# Radical oxidation of silicon with first-order loss: limits and scaling

**Premises.** Atomic O enters the oxide at fixed concentration $C_0$ (at depth $x=0$), diffuses with $D$, is lost at rate $k_rC$ without forming oxide, and reacts at the Si interface ($x=X$) with velocity $k_s$. The profile is quasi-steady, the coefficients are constant, and $X(0)=0$. $N$ is the number of O atoms incorporated per oxide volume.

## Growth law

Define $L=\sqrt{D/k_r}$ and $\beta=k_sL/D$. Solving $DC''=k_rC$ with $C(0)=C_0$ and $-DC'(X)=k_sC(X)$ gives

$$N\frac{dX}{dt}=k_sC(X)=\frac{k_sC_0}{\cosh(X/L)+\beta\sinh(X/L)}.$$

Integration gives

$$t=N\,\frac{L\sinh(X/L)+(k_sL^2/D)\,[\cosh(X/L)-1]}{k_sC_0}.$$

## Dimensional analysis

The growth equation contains $C_0$ and $N$ as the factor $C_0/N$ multiplying $t$. With $\xi=X/L$ and $\theta=k_sC_0t/(NL)$,

$$\theta=\sinh\xi+\beta(\cosh\xi-1).$$

This is a quadratic in $e^\xi$. The root with $\xi(0)=0$ is

$$\xi=\ln\frac{\theta+\beta+\sqrt{1+2\beta\theta+\theta^2}}{1+\beta},\qquad \frac{d\xi}{d\theta}=\frac{1}{\sqrt{1+2\beta\theta+\theta^2}}.$$

## Limits with leading corrections

Expanding the law at fixed $X$, or its inverse at fixed $t$, gives the table. Parameters not named in a row stay fixed, and $\varphi=\theta/\beta=k_rC_0t/N$.

| Limit | Result |
|---|---|
| $t$ or $C_0\to0$ | $\xi=\theta-\beta\theta^2/2+O(\theta^3)$ |
| $t$ or $C_0\to\infty$ | $\xi=\ln\frac{2(\theta+\beta)}{1+\beta}+\frac{1-\beta^2}{4(\theta+\beta)^2}+O(\theta^{-4})$ |
| $k_r\to0$ | $\frac{C_0t}{N}=\frac{X}{k_s}+\frac{X^2}{2D}+k_r\left(\frac{X^3}{6k_sD}+\frac{X^4}{24D^2}\right)+O(k_r^2)$ |
| $k_r\to\infty$ | $\xi=\ln(2\theta)-\beta+O(k_r^{-1})$ |
| $D\to\infty$ | $\frac{C_0t}{N}=\frac{X}{k_s}+\frac1D\left(\frac{X^2}{2}+\frac{k_rX^3}{6k_s}\right)+O(D^{-2})$ |
| $D\to0$ or $k_s\to\infty$ | $\xi=\operatorname{arcosh}(1+\varphi)-1/\beta+O(\beta^{-2})$ |
| $k_s\to0$ | $\xi=\theta\,[1-\beta\theta/2-\theta^2/6+O(k_s^4)]$ |

## Crossovers

The largest term under the root in $d\xi/d\theta$ names the regime: $1$ gives a constant rate, $2\beta\theta$ a rate $\propto t^{-1/2}$ (parabolic), and $\theta^2$ a rate $\propto t^{-1}$ (logarithmic).

- **$\beta>1/2$:** linear to parabolic at $\theta=1/(2\beta)$, or $t_1=ND/(2k_s^2C_0)$; parabolic to logarithmic at $\theta=2\beta$, or $t_2=2N/(k_rC_0)$.
- **$\beta<1/2$:** the middle term is never the largest, and growth passes from linear to logarithmic at $\theta=1$, or $t=NL/(k_sC_0)$.

## Kr–O₂ plasma at 400 °C

The model takes $L=$ 2 nm and these assumed parameters: $D=$ 10⁻¹⁰ cm²/s, $k_s=$ 10⁻³ cm/s, $C_0=$ 10¹⁸ cm⁻³ and $N=$ 4.5 × 10²² cm⁻³. Then $k_r=D/L^2=$ 2500 s⁻¹, $\beta=$ 2, $t_1=$ 2.25 s and $t_2=$ 36 s.

| $t$ (s) | $X$, full law (nm) | $X$, leading logarithm with shift $\beta$ (nm) | $X$, $k_r=0$ (nm) |
|---|---|---|---|
| 10 | 1.28 | 1.46 | 1.33 |
| 100 | 4.33 | 4.34 | 5.74 |
| 1000 | 8.65 | 8.65 | 20.1 |

The first time lies in the parabolic window, the other two in the logarithmic one. The last decade of time adds 4.32 nm; the asymptotic increment is $L\ln10=$ 4.61 nm per decade. At the last time, radical loss has reduced the thickness by a factor of 2.33 relative to $k_r=0$.

The plot below shows the three thicknesses of the table against time on a logarithmic axis, with $L=$ 2 nm and $D$, $k_s$, $C_0$ and $N$ fixed at the values above. The full law starts along the curve for $k_r=0$, leaves it between $t_1$ and $t_2$, and beyond $t_2$ runs along the leading logarithm, while the curve without loss keeps steepening.

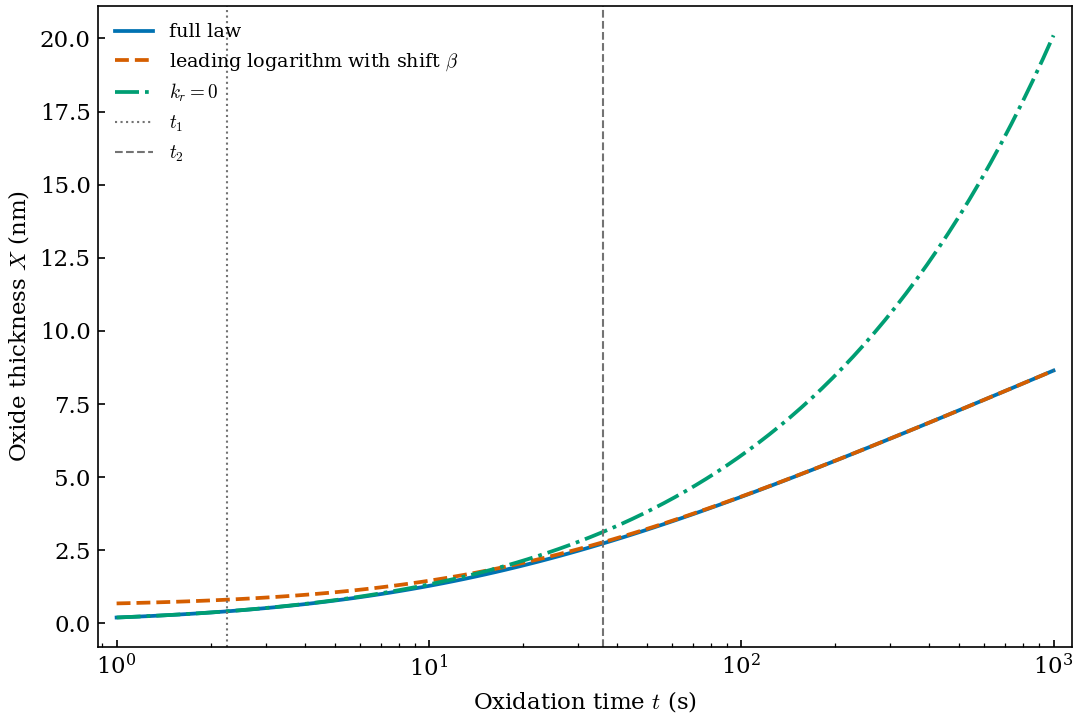

